# Does the halogen cycle heal a thin spot on a lamp filament, and how does the rate scale?

## Question

A filament in a wafer-annealing lamp runs at 2700 K, at constant current, in an inert fill containing HBr. Suppose one stretch is slightly thinner than the rest. Does the halogen carry metal to that stretch or away from it? I would like the rate, its scaling with wire radius, spot length and HBr pressure, and the points at which the behaviour changes.

## Answer

Let the resistivity vary as $T^m$ and the emissivity as $T^e$. On a wire of radius $a$ with no net gain or loss of metal, a long, shallow spot that evolves slowly deepens as $\exp(s_0t)$, with

$$s_0=\frac{3V_m h\,c_X\,T\,(d\lambda/dT)}{n\,a},\qquad n=4+e-m. \tag{1}$$

Here $V_m$ is the molar volume of the metal, $h$ the mass-transfer coefficient, $c_X$ the concentration of halogen atoms and $\lambda$ the solubility of the metal in the gas. For $n>0$ the spot heals if the solubility falls with temperature and deepens if it rises.

### Premises

**Wire.** It is straight, carries a fixed current $I$ and has a uniform temperature over each cross-section. Its thermal conductivity $\kappa$ and heat capacity per volume $C$ are constant. It radiates to cold surroundings. Heat carried by the gas, heats of reaction in the energy balance, and surface tension are left out. A spot is a superposition of small ripples $\cos kz$ with $ka\ll1$.

**Gas.** The reactive species are dilute and share one diffusion coefficient $D$. They diffuse in a steady state, without thermal diffusion, through a stagnant layer $a<r<b$ in which $D$ times the molar density is constant. Halogen atoms, counted over all species, then have a uniform mole fraction. Their molar concentration at the wire is $c_X$, and $P=c_XRT$ is the pressure they would exert as undissociated hydrogen halide. Temperature derivatives are taken at fixed $P$.

**Solubility.** $\lambda$ is the number of metal atoms in the gas per halogen atom, both counted over all species. The metal flux is $-c_XD\nabla\lambda$ with $c_XD$ constant, so $\nabla^2\lambda=0$. At the wire $\lambda$ has its equilibrium value $\lambda(T)$, and at $r=b$ a fixed value $\lambda_b$. For a uniform wire the profile is logarithmic, and

$$\frac{\partial a}{\partial t}=-V_mhc_X\,[\lambda(T)-\lambda_b],\qquad h=\frac{D}{aL},\qquad L=\ln\frac ba. \tag{2}$$

The cycle is taken as balanced, $\lambda_b=\lambda(T)$ on the unperturbed wire, except where net loss is named.

### Dispersion relation

With resistivity $\rho$, emissivity $\varepsilon$ and Stefan–Boltzmann constant $\sigma$, the energy balance per length is

$$C\pi a^2\frac{\partial T}{\partial t}=\frac{\partial}{\partial z}\left(\kappa\pi a^2\frac{\partial T}{\partial z}\right)+\frac{I^2\rho}{\pi a^2}-2\pi a\,\varepsilon\sigma T^4 .$$

Put $x=\delta a/a$ and $\theta=\delta T/T$. The Joule term changes by the fraction $m\theta-2x$ and the radiation term by $x+(4+e)\theta$. The two terms are equal on the unperturbed wire, so the net heating is proportional to $-3x-n\theta$, and

$$\tau\dot\theta=-(1+k^2\ell^2)\,\theta-\frac{3x}{n},\qquad \ell^2=\frac{\kappa a}{2n\varepsilon\sigma T^3},\qquad \tau=\frac{Ca}{2n\varepsilon\sigma T^3}.$$

A long, steady spot has $\theta=-3x/n$: for $n>0$, thinner means hotter.

In a balanced cycle $\lambda$ is uniform in the unperturbed gas, so displacing the surface produces no flux at first order. The flux comes from the change $T\theta\,d\lambda/dT$ in the surface value. If $h_k$ is the transfer coefficient for a ripple, with $h_0=h$,

$$\dot x=-\frac{V_mh_kc_X}{a}\,T\frac{d\lambda}{dT}\,\theta .$$

Solutions proportional to $\exp(st)$ therefore obey

$$\tau s^2+(1+k^2\ell^2)\,s=s_0\,\frac{h_k}{h}. \tag{3}$$

Equation (1) is the limit $k\to0$, $\lvert s_0\tau\rvert\ll1$.

### Dimensional analysis

The product $V_mc_X\lambda$ is a pure number, the volume of solid dissolved per volume of gas. Dimensions cannot fix its exponent, but (2) is linear in it. The transport thus supplies one velocity, $v=V_mhc_X\lambda$, and

$$s_0=\frac va\,\frac{3g}{n},\qquad g=\frac{d\ln\lambda}{d\ln T}.$$

The other independent groups are $s_0\tau$, $k\ell$, $ka$, $b/a$ and, for an unbalanced cycle, $u=1-\lambda_b/\lambda$. At fixed temperature $\ell\propto a^{1/2}$ and $\tau\propto a$.

The dependence of $s_0$ on radius is that of $h/a$. For a thin layer, $w=b-a\ll a$, expanding the logarithm gives

$$h\simeq\frac Dw\left(1+\frac{w}{2a}\right),$$

so $s_0\propto1/a$ at fixed $w$. For a thick layer $s_0\propto1/(a^2L)$, with $L$ varying slowly. The crossover is at $w\sim a$.

### Thermal inertia and the limit of small n

At $k=0$ and for $n>0$, the root of (3) that continues (1) is

$$s=\frac{\sqrt{1+4s_0\tau}-1}{2\tau}\simeq\begin{cases}s_0\,(1-s_0\tau), & \lvert s_0\tau\rvert\ll1,\\[4pt] \sqrt{s_0/\tau}-\dfrac{1}{2\tau}, & s_0\tau\gg1.\end{cases}$$

For $s_0\tau<-1/4$ the roots are complex, and the spot oscillates while decaying at the rate $1/(2\tau)$. The crossover is $4\lvert s_0\tau\rvert=1$.

Both $s_0$ and $\tau$ are proportional to $1/n$. The divergence of (1) as $n\to0$ is therefore cut off at $n_c=2n\sqrt{\lvert s_0\tau\rvert}$, below which $\lvert s\rvert$ tends to $\sqrt{\lvert s_0/\tau\rvert}$. Neither of these quantities depends on $n$.

For $n<0$ the two roots at $k=0$ have the positive sum $-1/\tau$, so one of them grows whatever the sign of $d\lambda/dT$. For $n>0$ their sum is negative and their product is $-s_0/\tau$. Hence a long spot in a balanced cycle heals if and only if $n>0$ and $d\lambda/dT<0$. From here on take $n>0$ and $\lvert s_0\tau\rvert\ll1$.

### Spot length

Equation (3) now reads

$$s=s_0\,\frac{h_k/h}{1+k^2\ell^2}. \tag{4}$$

The ripple in $\lambda$ has a radial profile $\phi$ with $(r\phi')'=k^2r\phi$, $\phi(a)=1$ and $\phi(b)=0$. Solving with modified Bessel functions gives

$$h_k=-D\phi'(a)=Dk\,\frac{K_1(ka)I_0(kb)+I_1(ka)K_0(kb)}{K_0(ka)I_0(kb)-I_0(ka)K_0(kb)}.$$

The same profile minimises $\int_a^b(\phi'^2+k^2\phi^2)\,r\,dr$, and integration by parts shows that the minimum is $ah_k/D$. So $h_k>0$, and the spot length cannot change the sign of $s$.

**Long spots.** Inserting the $k=0$ profile $\ln(b/r)/L$ gives an upper bound that is correct to order $k^2$:

$$\frac{h_k}{h}\le1+k^2d^2,\qquad d^2=\frac1L\int_a^b r\ln^2\frac br\,dr=\frac{b^2-a^2(1+2L+2L^2)}{4L}.$$

For $k\ell\ll1$ and $kb\ll1$, therefore,

$$s\simeq s_0\left[1-k^2(\ell^2-d^2)\right].$$

Conduction along the wire slows the change, and diffusion along the gas speeds it up. If $d<\ell$, the bound shows that $\lvert s\rvert\le\lvert s_0\rvert$ for every $k$. If $d>\ell$, $\lvert s\rvert$ first rises with $k$, and the fastest ripple has a finite wavelength.

**Short spots.** For $kb\gg1$ the Bessel ratio reduces to $K_1(ka)/K_0(ka)$. With $ka\ll1$ and $k\ell\gg1$,

$$s\simeq\frac{s_0}{k^2\ell^2}\,\frac{L}{\ln(2/ka)-\gamma_E}\left(1-\frac{1}{k^2\ell^2}\right),$$

where $\gamma_E$ is Euler's constant. Up to the logarithm, the rate is proportional to the square of the wavelength. For $d\ll\ell$ the crossover is at $k\ell\sim1$.

### Net loss of metal

If $u\ne0$ the whole wire drifts, and each long stretch obeys

$$\frac{d\ln a}{dt}=-\frac{V_mc_XD\,[\lambda(T)-\lambda_b]}{a^2\ln(b/a)},\qquad T\propto a^{-3/n}.$$

Differentiating with respect to $\ln a$ gives the instantaneous growth rate of the relative depth $x$:

$$s=\frac va\left[\frac{3g}{n}+u\left(2-\frac1L\right)\right].$$

The threshold moves from $g=0$ to

$$g_c=-\frac{nu}{3}\left(2-\frac1L\right).$$

For $\lvert g\rvert\gg\lvert g_c\rvert$ the rate is (1) with the small correction in $s=s_0(1-g_c/g)$. For $\lvert g\rvert\ll\lvert g_c\rvert$ geometry sets the rate. With $L>1/2$, net loss then deepens the spot and net deposition smooths it.

### Halogen pressure

Take a model metal M and let X stand for bromine. The reactive gas is taken to consist of HX, H, X, M and MX₂, with equal totals of hydrogen and halogen. The three equilibria have constant enthalpies:

| Reaction | Equilibrium | Enthalpy |
|---|---|---|
| M(s) ⇌ M(g) | $p_M=p_v$ | $\Delta H_v>0$ |
| M(s) + 2X ⇌ MX₂ | $p_2=K_fp_X^2$ | $-Q<0$ |
| HX ⇌ H + X | $p_Hp_X=K_dp_{HX}$ | $\Delta H_d>0$ |

Then $\lambda=(p_v+p_2)/P$. Take $p_2\ll p_X$, so that the halide drops out of the halogen balance and $p_H=p_X$. With $\xi=p_X/K_d$ that balance is $P=K_d\,\xi(1+\xi)$, so $1+2\xi=\sqrt{1+4P/K_d}$.

At fixed $P$ it gives $d\ln p_X/d\ln K_d=\xi/(1+2\xi)$. The van 't Hoff equation then yields

$$g=\frac{p_v\Delta H_v+p_2H_2}{RT\,(p_v+p_2)},\qquad H_2=-Q+\Delta H_d\left[1-\frac{1}{\sqrt{1+4P/K_d}}\right].$$

The effective enthalpy $H_2$ of the halide has two regimes, which cross at $P\sim K_d/4$:

$$H_2\simeq\begin{cases}-Q+2\Delta H_d\,P/K_d, & P\ll K_d,\\[4pt] \Delta H_d-Q-\tfrac12\Delta H_d\sqrt{K_d/P}, & P\gg K_d.\end{cases}$$

At high pressure hydrogen binds most of the halogen. Heating releases it, which can reverse the sign of $H_2$.

Define $\mu=\Delta H_d/Q$, taken greater than 1, and $\eta=p_v\Delta H_v/(K_fK_d^2Q)$. Equation (1) becomes

$$s_0=s_v\left[1-\frac{f(\xi)}{\eta}\right],\qquad f=\frac{\xi^2\,[1-2(\mu-1)\xi]}{1+2\xi},\qquad s_v=\frac{3V_mh\,p_v\Delta H_v}{na\,(RT)^2}.$$

- **Low pressure.** $s_0\simeq s_v(1-\xi^2/\eta)$ with $\xi\simeq P/K_d$. Evaporation deepens the spot at the rate $s_v$, and the halogen reduces this at second order in $P$.
- **High pressure.** For $\xi\gg1$, with $p_2/p_X=K_fK_d\,\xi$ still small, $s_0\simeq s_v+(s_v/\eta)\,[(\mu-1)\xi^2-\mu\xi/2]$. If also $\xi\gg\mu/(\mu-1)$ and $(\mu-1)\xi^2\gg\eta$, the spot deepens at a rate proportional to $\xi^2\simeq P/K_d$ at leading order.
- **In between.** The spot heals where $f>\eta$.

The function $f$ has a single maximum $f_{\max}$ for $\xi>0$, at the positive root of $4(\mu-1)\xi^2+(3\mu-4)\xi-1=0$. There is thus one healing window if $\eta<f_{\max}$ and none otherwise. For small $\eta$, expanding $f=\eta$ about the two zeros of $f$ puts its edges at

$$\xi_-\simeq\sqrt\eta\,(1+\mu\sqrt\eta),\qquad \xi_+\simeq\frac{1}{2(\mu-1)}-2\mu\eta. \tag{5}$$

Since $\eta\propto\exp[-(\Delta H_v+Q-2\Delta H_d)/RT]$, heating narrows the window in $\xi$ when $\Delta H_v+Q>2\Delta H_d$.

### Numbers at 2700 K

All the following parameters are assumed, and the results belong to this model of an HBr lamp.

- Wire: $a$ = 0.1 mm, $m$ = 1.2, $e$ = 1, $\varepsilon$ = 0.3, $\kappa$ = 100 W/(m K), $C$ = 3 × 10⁶ J/(m³ K), $V_m$ = 10 cm³/mol.
- Layer: $b$ = 2 mm, and $D$ = 1 cm²/s at the wire.
- Equilibria at the wire temperature: $p_v$ = 3 × 10⁻⁴ Pa, $K_f$ = 10⁻⁷ Pa⁻¹, $K_d$ = 2000 Pa.
- Enthalpies: $\Delta H_v$ = 850 kJ/mol, $Q$ = 200 kJ/mol, $\Delta H_d$ = 370 kJ/mol.

They give $n$ = 3.8, $h$ = 0.334 m/s, $\tau$ = 0.118 s, $\ell$ = 1.98 mm, $d$ = 0.559 mm, $\mu$ = 1.85 and $\eta$ = 0.00319. Evaporation alone would deepen a long spot with an e-folding time of 2.08 × 10⁴ hours. At three assumed HBr pressures, (1) gives:

| $P$ (Pa) | $\lambda$ | $g$ | $s_0$ (s⁻¹) | $1/\lvert s_0\rvert$ (hours) | Spot |
|---|---|---|---|---|---|
| 50 | 1.08 × 10⁻⁵ | 17.5 | 1.11 × 10⁻⁸ | 2.51 × 10⁴ | deepens |
| 500 | 3.49 × 10⁻⁵ | −3.36 | −6.89 × 10⁻⁸ | 4030 | heals |
| 5000 | 1.07 × 10⁻⁴ | 2.62 | 1.65 × 10⁻⁶ | 168 | deepens |

**Inertia.** The largest $\lvert s_0\tau\rvert$ in the table is 1.95 × 10⁻⁷, which is also the relative correction to (1). The corresponding $n_c$ is 0.00336, far below $n$.

**Length.** Because $d<\ell$, the longest ripples change fastest. By (4) the rate is halved at a wavelength of 11.5 mm, where $ka$ = 0.0546. The crossover $d=\ell$ would need $b$ = 8.37 mm.

**Net loss.** If the outer boundary absorbs all the metal, $u=1$ and $g_c$ = −2.11. The middle row has $g<g_c$, so at 2700 K its spot initially loses relative depth, although the wire is thinning.

**Pressure.** With a balanced cycle, the roots of $f=\eta$ put the healing window between 135 Pa and 1820 Pa. The expansions (5) give 132 Pa and 1820 Pa. The window closes when $\eta$ reaches $f_{\max}$ = 0.0292, which happens at 3220 K. Above that temperature no HBr pressure with $p_2\ll p_X$ heals the model filament in a balanced cycle.

The healing window is the single dip of $s_0/s_v$ below zero, between 135 Pa and 1820 Pa, when the rate (1) for a long spot is plotted against $P$ for a balanced cycle at 2700 K with the parameters above. The curve starts near the value for evaporation alone, $s_0=s_v$, and reaches its minimum near 980 Pa, where the spot heals 8.2 times as fast as evaporation alone would deepen it. Beyond the window the rate climbs steeply past $s_v$, and the halogen then speeds up the deepening.

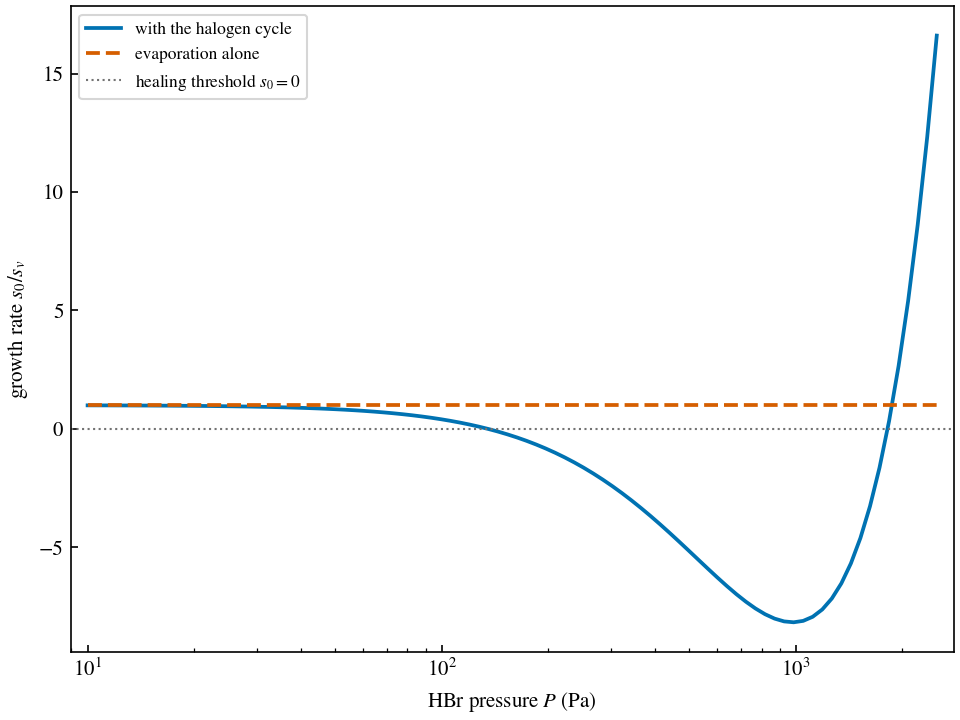

